## Logarithmic charging from a flat capture-barrier distribution

### The model and the result

Consider an n-channel MOSFET held at a constant temperature $T$, with a constant positive gate bias applied from time $t=0$. The gate oxide contains traps that are empty at $t=0$. Each can capture one electron from the channel and keeps it during the stress and the reading of the threshold voltage. The traps lie in a sheet at the semiconductor–oxide interface, and threshold is defined by a fixed surface potential. At that potential the charge in the semiconductor is fixed, so a trapped charge $-qn_s$ per unit area is balanced by an extra charge $qn_s$ on the gate. The threshold voltage rises by

$$
\Delta V_{\rm th}=\frac{q\,n_s}{C_{\rm ox}},\qquad C_{\rm ox}=\frac{\varepsilon_{\rm ox}\varepsilon_0}{d}, \tag{1}
$$

where $q$ is the elementary charge, $d$ the oxide thickness and $\varepsilon_{\rm ox}$ its relative permittivity. The symbol $\Delta V_{\rm th}$ denotes the mean shift over an ensemble of such devices.

Each trap has a capture barrier $E$, the activation energy for capture at the applied bias. Its capture time constant is

$$
\tau(E)=\tau_0\,e^{E/kT}, \tag{2}
$$

where $k$ is Boltzmann's constant and the prefactor $\tau_0$ is common to all traps. Neither $E$ nor $\tau_0$ changes as charge accumulates.

The barrier distribution is flat. There are $N_E$ traps per unit area and per unit barrier energy between a lower edge $E_L$ and an upper edge $E_U$, and none outside. By (1), the threshold shift per unit barrier energy is the constant

$$
D=\frac{qN_E}{C_{\rm ox}}. \tag{3}
$$

We write $W=E_U-E_L$ for the width of the distribution, and $\tau_L=\tau(E_L)$ and $\tau_U=\tau(E_U)$ for the shortest and longest time constants. The barrier whose time constant equals the elapsed time is called the front:

$$
E^\star(t)=kT\ln\frac{t}{\tau_0}. \tag{4}
$$

Suppose that an empty trap captures with a constant probability $1/\tau(E)$ per unit time, and that $\tau_L\ll t\ll\tau_U$, so that the front lies inside the distribution and several $kT$ from both edges. The result to be derived is

$$
\Delta V_{\rm th}(t)\simeq D\left[E^\star(t)-E_L+\gamma kT\right]=DkT\left[\ln\frac{t}{\tau_L}+\gamma\right], \tag{5}
$$

where $\gamma$ = 0.5772 is Euler's constant. For a distribution that begins at zero barrier, $\tau_L=\tau_0$ and the shift is $DkT[\ln(t/\tau_0)+\gamma]$. For any position of the lower edge, the slope per decade of time is

$$
S=\frac{d\,\Delta V_{\rm th}}{d\log_{10}t}\simeq(\ln 10)\,DkT, \tag{6}
$$

with $\ln 10$ = 2.303.

### First derivation: the rate equation

This route finds the total charging rate of a continuum of traps and integrates it over time.

**Occupancy.** Let $f(E,t)$ be the filled fraction of the traps with barrier $E$. The empty fraction $1-f$ fills at the rate $1/\tau(E)$, and nothing is emitted, so

$$
\frac{\partial f}{\partial t}=\frac{1-f}{\tau(E)},\qquad f(E,0)=0 .
$$

The solution is $f=1-e^{-t/\tau(E)}$. The traps in an interval $dE$ contribute $Df\,dE$ to the shift, which gives

$$
\Delta V_{\rm th}(t)=D\int_{E_L}^{E_U}\left[1-e^{-t/\tau(E)}\right]dE. \tag{7}
$$

**Charging rate.** The integrand is smooth and the interval finite, so (7) can be differentiated under the integral sign:

$$
\frac{d\,\Delta V_{\rm th}}{dt}=D\int_{E_L}^{E_U}\frac{e^{-t/\tau(E)}}{\tau(E)}\,dE .
$$

Change the variable to the capture rate $r=1/\tau(E)$. By (2), $dE=-kT\,dr/r$. The factor $1/r$ from this substitution cancels the factor $r$ in the integrand, and the minus sign reverses the limits:

$$
\frac{d\,\Delta V_{\rm th}}{dt}=DkT\int_{1/\tau_U}^{1/\tau_L}e^{-rt}\,dr=\frac{DkT}{t}\left(e^{-t/\tau_U}-e^{-t/\tau_L}\right). \tag{8}
$$

For $\tau_L\ll t\ll\tau_U$ the first exponential tends to one and the second to zero. The sum of exponentially decaying rates is then $DkT/t$. Since $d\log_{10}t=dt/(t\ln 10)$, equation (8) gives the slope at any time as

$$
S(t)=(\ln 10)\,DkT\left(e^{-t/\tau_U}-e^{-t/\tau_L}\right), \tag{9}
$$

whose plateau is (6).

The extent of the plateau follows from $e^{-x}>1-x$ for $x>0$. The bracket in (9) falls short of one by less than $t/\tau_U+e^{-t/\tau_L}$. Requiring each of these terms to be at most $\delta/2$, we find that the slope lies within a fraction $\delta$ of its plateau value whenever

$$
\tau_L\ln\frac{2}{\delta}\le t\le\frac{\delta}{2}\,\tau_U. \tag{10}
$$

**Integration over time.** The rate $DkT/t$ fixes the logarithm up to a constant. To find the constant, integrate the full rate (8) from $t=0$, where the shift vanishes. Define

$$
\operatorname{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du,\qquad \mathrm{E}_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .
$$

Write the bracket in (8) as $(1-e^{-t/\tau_L})-(1-e^{-t/\tau_U})$. Each part, divided by $t$, is integrable at $t=0$, and

$$
\Delta V_{\rm th}(t)=DkT\left[\operatorname{Ein}\!\left(\frac{t}{\tau_L}\right)-\operatorname{Ein}\!\left(\frac{t}{\tau_U}\right)\right]. \tag{11}
$$

An integration by parts exposes the logarithm contained in $\operatorname{Ein}$:

$$
\operatorname{Ein}(x)=(1-e^{-x})\ln x-\int_0^\infty e^{-u}\ln u\,du+\int_x^\infty e^{-u}\ln u\,du .
$$

The integral from zero to infinity is the derivative of Euler's gamma function at unit argument, $\Gamma'(1)=-\gamma$. A second integration by parts turns the last integral into $e^{-x}\ln x+\mathrm{E}_1(x)$. The terms in $e^{-x}\ln x$ cancel, leaving

$$
\operatorname{Ein}(x)=\ln x+\gamma+\mathrm{E}_1(x). \tag{12}
$$

Applying (12) to the first term of (11) gives

$$
\Delta V_{\rm th}(t)=DkT\left[\ln\frac{t}{\tau_L}+\gamma+\rho(t)\right],\qquad
\rho(t)=\mathrm{E}_1\!\left(\frac{t}{\tau_L}\right)-\operatorname{Ein}\!\left(\frac{t}{\tau_U}\right). \tag{13}
$$

**The remainder.** In the integral for $\mathrm{E}_1(x)$ we have $1/u<1/x$, so $0<\mathrm{E}_1(x)<e^{-x}/x$. In the integral for $\operatorname{Ein}(x)$ the integrand lies between zero and one, so $0<\operatorname{Ein}(x)<x$. Therefore

$$
-\frac{t}{\tau_U}<\rho(t)<\frac{\tau_L}{t}\,e^{-t/\tau_L}. \tag{14}
$$

Both bounds tend to zero for $\tau_L\ll t\ll\tau_U$, which establishes (5).

**Before and after the logarithmic range.** For $t\ll\tau_L$, the form $\operatorname{Ein}(x)\simeq x$ in (11) gives a shift linear in time, $DkT\,t\,(1/\tau_L-1/\tau_U)$. Applying (12) to both terms of (11), with $kT\ln(\tau_U/\tau_L)=W$, gives the equivalent expression

$$
\Delta V_{\rm th}(t)=DW-DkT\left[\mathrm{E}_1\!\left(\frac{t}{\tau_U}\right)-\mathrm{E}_1\!\left(\frac{t}{\tau_L}\right)\right]. \tag{15}
$$

For $t\gg\tau_U$ both exponential integrals vanish and the shift saturates at $DW$, the value for which every trap is filled.

### Second derivation: counting random capture events

This route starts again from (1)–(4). It treats the traps as discrete objects, each with its own random instant of capture, and counts those that have captured by time $t$. No rate equation is used.

**Traps and waiting times.** A gate of area $A$ covers $N=AN_EW$ traps. The barrier $E_i$ of trap $i$ is a random variable, uniform between $E_L$ and $E_U$. Each captured electron adds a step $\eta=q/(C_{\rm ox}A)$ to the threshold voltage, so that $\eta N/W=D$.

Let the barrier set the time scale of capture and leave the shape of the waiting-time distribution unchanged. The instant of capture is then

$$
t_i=\tau(E_i)\,X_i,
$$

where $X_i$ is a positive, dimensionless random variable, independent of $E_i$, with the same distribution for every trap. Put $Y_i=\ln X_i$, write expectations as $\langle\cdot\rangle$, and assume that $\langle|Y|\rangle$ is finite. For now the distribution is otherwise arbitrary.

**The condition for being filled.** Trap $i$ is filled at time $t$ if $t_i\le t$. Taking logarithms and using (2) and (4), this condition becomes

$$
E_i\le E^\star(t)-kT\,Y_i .
$$

Each trap thus has a sharp front of its own, displaced from $E^\star$ by the random amount $-kTY_i$. Measure the distances from $E^\star$ to the two edges in units of $kT$:

$$
a=\frac{E^\star-E_L}{kT}=\ln\frac{t}{\tau_L},\qquad b=\frac{E_U-E^\star}{kT}=\ln\frac{\tau_U}{t}.
$$

Their sum is $W/kT$. For a given $Y$, the displaced front lies a distance $z=kT(a-Y)$ above the lower edge. The barriers that satisfy the filling condition form an interval of length $\ell=0$ if $z<0$, of length $\ell=z$ if $0\le z\le W$, and of length $\ell=W$ if $z>W$. With the notation $(x)_+=\max(x,0)$, the three cases combine into

$$
\ell=z+(-z)_+-(z-W)_+ .
$$

**The mean count.** The barrier is uniform and independent of $Y$, so for a given $Y$ the trap is filled with probability $\ell/W$. Averaging over $Y$ and adding the $N$ traps gives $\Delta V_{\rm th}=\eta N\langle\ell\rangle/W=D\langle\ell\rangle$. Since $-z=kT(Y-a)$ and $z-W=kT(-Y-b)$,

$$
\Delta V_{\rm th}=DkT\left[a-\langle Y\rangle+\langle(Y-a)_+\rangle-\langle(-Y-b)_+\rangle\right]. \tag{16}
$$

The last two terms account for displaced fronts that fall outside the distribution. The mean of a non-negative variable is the integral of its probability of exceeding a given value, so, with $P$ denoting probability,

$$
\langle(Y-a)_+\rangle=\int_a^\infty P(Y>y)\,dy,\qquad
\langle(-Y-b)_+\rangle=\int_b^\infty P(Y<-y)\,dy. \tag{17}
$$

Taken from zero, these two integrals add up to $\langle|Y|\rangle$, which is finite. They are therefore tails of convergent integrals and tend to zero as $a$ and $b$ grow. With the front far from both edges,

$$
\Delta V_{\rm th}\simeq DkT\left[\ln\frac{t}{\tau_L}-\langle\ln X\rangle\right]. \tag{18}
$$

The distribution of $X$ appears in (18) through an additive constant. A tenfold increase of $t$ advances every displaced front by $kT\ln 10$, and each unit of barrier energy that is passed adds $D$ to the shift. This proves (6). For a continuous distribution of $X$, differentiating (16) with $da/d\ln t=1$ and $db/d\ln t=-1$ gives the slope at any time:

$$
S(t)=(\ln 10)\,DkT\;P(-b<Y<a). \tag{19}
$$

The slope is its plateau value multiplied by the probability that a displaced front lies inside the distribution.

**Capture without memory.** To fix the constant, assume that an empty trap has no memory of how long it has waited:

$$
P(X>u+v)=P(X>u)\,P(X>v).
$$

The decreasing solutions of this functional equation are exponentials. Identifying $\tau(E)$ with the mean waiting time sets $\langle X\rangle=1$, so $P(X>u)=e^{-u}$. We call such a variable a unit exponential.

The value of $\langle\ln X\rangle$ follows from comparing the first and last of $m$ independent unit exponential waiting times. The first exceeds $u$ with probability $e^{-mu}$, so it is distributed as $X/m$. While $j$ of the events are still outstanding, the absence of memory makes the mean wait for the next one $1/j$. The last therefore has the mean

$$
H_m=1+\frac12+\dots+\frac1m .
$$

Now consider the decreasing function $\varphi(u)=-\ln(1-e^{-u})$. Because $1-e^{-X}$ is uniform between zero and one, $P(\varphi(X)>v)=e^{-v}$, and $\varphi(X)$ is again a unit exponential. Applied to all $m$ waiting times, $\varphi$ produces another set of $m$ unit exponentials in reversed order. It maps the first of the old set to the last of the new one, and hence

$$
\langle\varphi(X/m)\rangle=H_m .
$$

For $u>0$ the inequalities $ue^{-u}<1-e^{-u}<u$ give $-\ln u<\varphi(u)<-\ln u+u$. Setting $u=X/m$ and averaging,

$$
\ln m-\langle\ln X\rangle<H_m<\ln m-\langle\ln X\rangle+\frac1m .
$$

As $m\to\infty$, the difference $H_m-\ln m$ tends to $\gamma$ by the definition of Euler's constant. Thus $\langle\ln X\rangle=-\gamma$, and (18) becomes (5).

**Agreement of the routes.** For a unit exponential, $P(Y>y)=\exp(-e^y)$. The substitutions $u=e^y$ and $u=e^{-y}$ turn the two integrals in (17) into $\mathrm{E}_1(t/\tau_L)$ and $\operatorname{Ein}(t/\tau_U)$. Equation (16) then coincides with (13) at all times, and (19) coincides with (9).

### What each route assumes

**Premises of both routes.** The bias and temperature are constant. The traps exist before the stress, start empty and do not emit. Their charges add linearly through (1) and do not alter the barriers. The time constant follows the Arrhenius law (2), which makes equal intervals of barrier energy correspond to equal intervals of $\ln t$. The distribution is flat, which gives those intervals equal weight. Flatness enters the first route when $D$ is taken outside the integral (7), and the second when a probability is equated to the length ratio $\ell/W$. Both routes need $\tau_L\ll t\ll\tau_U$ to reach the logarithmic form, and such times exist when $W\gg kT$.

**Premises of the rate-equation route.** The traps are described by a continuous density and a mean occupancy. First-order kinetics, with a single rate for each barrier, is assumed from the first step, so within this derivation both the slope and the constant $\gamma$ rest on it. The constant enters through the integral $\Gamma'(1)=-\gamma$. The route yields the charging rate (8), the whole transient (11) and the error bounds (14).

**Premises of the counting route.** For the slope, the waiting time must be $\tau(E)$ times a random factor whose distribution is independent of $E$ and has a finite $\langle|\ln X|\rangle$. Absence of memory, which is equivalent to first-order kinetics, is a separate premise used for the constant. That constant enters through the limit of $H_m-\ln m$. Other waiting-time laws give the same plateau slope with different constants:

| Waiting-time law | $\langle\ln X\rangle$ | $\Delta V_{\rm th}/DkT$ far from the edges |
|---|---|---|
| Capture at the instant $\tau(E)$, $X=1$ | $0$ | $\ln(t/\tau_L)$ |
| No memory, $P(X>u)=e^{-u}$ | $-\gamma$ | $\ln(t/\tau_L)+\gamma$ |
| Stretched, $P(X>u)=\exp(-u^\beta)$, $0<\beta<1$ | $-\gamma/\beta$ | $\ln(t/\tau_L)+\gamma/\beta$ |

The last row follows because $X^\beta$ is a unit exponential. The first row is the sharp-front picture, in which all traps below $E^\star$ are filled and all above it are empty. For $E_L=0$ it gives $DkT\ln(t/\tau_0)$, which lies below the first-order result by $\gamma DkT$. Since all three laws share (6), the plateau slope does not distinguish between them.

The mean count required no independence between different traps, because expectations add in any case. If the traps are also independent of each other, the number filled is binomial, with probability $p=\Delta V_{\rm th}/(DW)$ for each trap. The variance of the shift among devices is then $\eta^2Np(1-p)=\eta\,\Delta V_{\rm th}(1-p)$.

### A model SiC MOSFET at 175 °C

Take a model SiC MOSFET with a nitrided SiO₂ gate, stressed at 175 °C, or 448.15 K, where $kT$ = 38.6 meV. The oxide is represented by assumed parameters: a thickness of 50 nm, a relative permittivity of 4, a trap density $N_E$ of 10¹¹ cm⁻² eV⁻¹ and a prefactor $\tau_0$ of 10⁻⁹ s. The barriers are assumed to extend from $E_L=0$ to $E_U$ = 1.8 eV, and capture is first order. The numbers that follow are properties of this model.

Equations (1) and (3) give $C_{\rm ox}$ = 7.08 × 10⁻⁴ F/m² and $D$ = 0.226 V/eV. Hence $DkT$ = 8.74 mV, and the plateau slope is 20.1 mV per decade. The longest time constant is $\tau_U$ = 1.75 × 10¹¹ s, and the saturation shift is $DW$ = 407.1 mV. With $\delta$ = 0.01, condition (10) holds from 5.30 × 10⁻⁹ s to 8.74 × 10⁸ s, a span of 17.2 decades.

| $t$ (s) | Front $E^\star$ (eV) | Full transient (15) (mV) | Logarithmic law (5) (mV) |
|---|---|---|---|
| 10⁻⁹ | 0 | 7.0 | 5.0 |
| 10⁻⁶ | 0.267 | 65.4 | 65.4 |
| 1 | 0.800 | 186.1 | 186.1 |
| 1000 | 1.067 | 246.4 | 246.4 |
| 3.16 × 10⁸ | 1.556 | 357.0 | 357.0 |
| 10¹² | 1.867 | 407.1 | 427.4 |

In the first row the front is at the lower edge, and the logarithmic law lies below the full transient. In the last row the front has passed the upper edge, and the logarithmic law exceeds the saturation shift. In the four rows between them, which reach 10 years, (14) limits the difference to 0.016 mV.

The full transient (15) and the logarithmic law (5) are compared in the figure on a logarithmic time axis, for the model at 175 °C with barriers from zero to 1.8 eV. For $\tau_L\ll t\ll\tau_U$ they follow the same straight line, which rises by 20.1 mV per decade. They part near the two ends of this range: the full transient tends to zero below $\tau_L$ and saturates at $DW$ = 407.1 mV beyond $\tau_U$, whereas the logarithmic law turns negative at short times and grows without limit at long times.

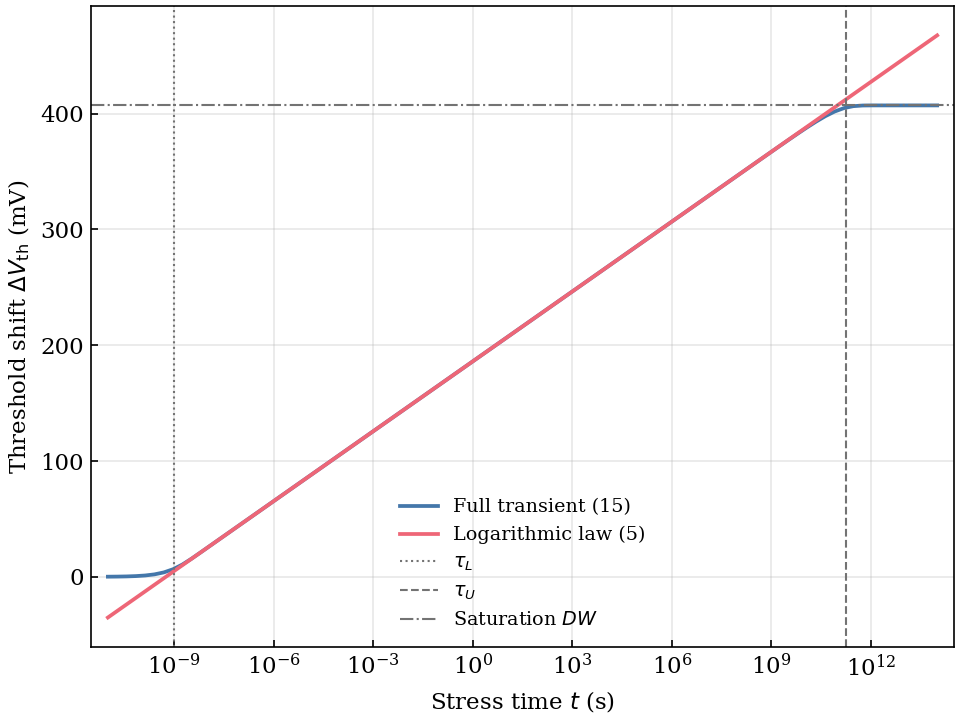

For a lifetime projection, define failure as the shift reaching a criterion $V_c$. Inverting (5) gives

$$
t_c=\tau_L\exp\!\left(\frac{V_c}{DkT}-\gamma\right), \tag{20}
$$

provided that $\tau_L\ll t_c\ll\tau_U$. For $V_c$ = 0.35 V the model gives $t_c$ = 1.41 × 10⁸ s, or 4.48 years, which lies inside the range (10). The sharp-front expression omits $\gamma$ and lengthens this time by the factor $e^\gamma$ = 1.78. The sensitivity to the trap density follows from (20) as $\partial\ln t_c/\partial\ln D=-V_c/(DkT)$, whose magnitude here is 40.1.

If the projection starts from a known shift at a reference time $t_r$, with both $t_r$ and $t$ in the logarithmic range, subtracting (5) at the two times gives

$$
\Delta V_{\rm th}(t)\simeq\Delta V_{\rm th}(t_r)+(\ln 10)\,DkT\,\log_{10}\frac{t}{t_r}.
$$

The prefactor $\tau_0$, the lower edge $E_L$ and the constant $\gamma$ cancel in this difference. In the model, the shift of 246.4 mV at 1000 s, followed by 5.50 decades at 20.1 mV per decade, projects to 357.0 mV after 10 years.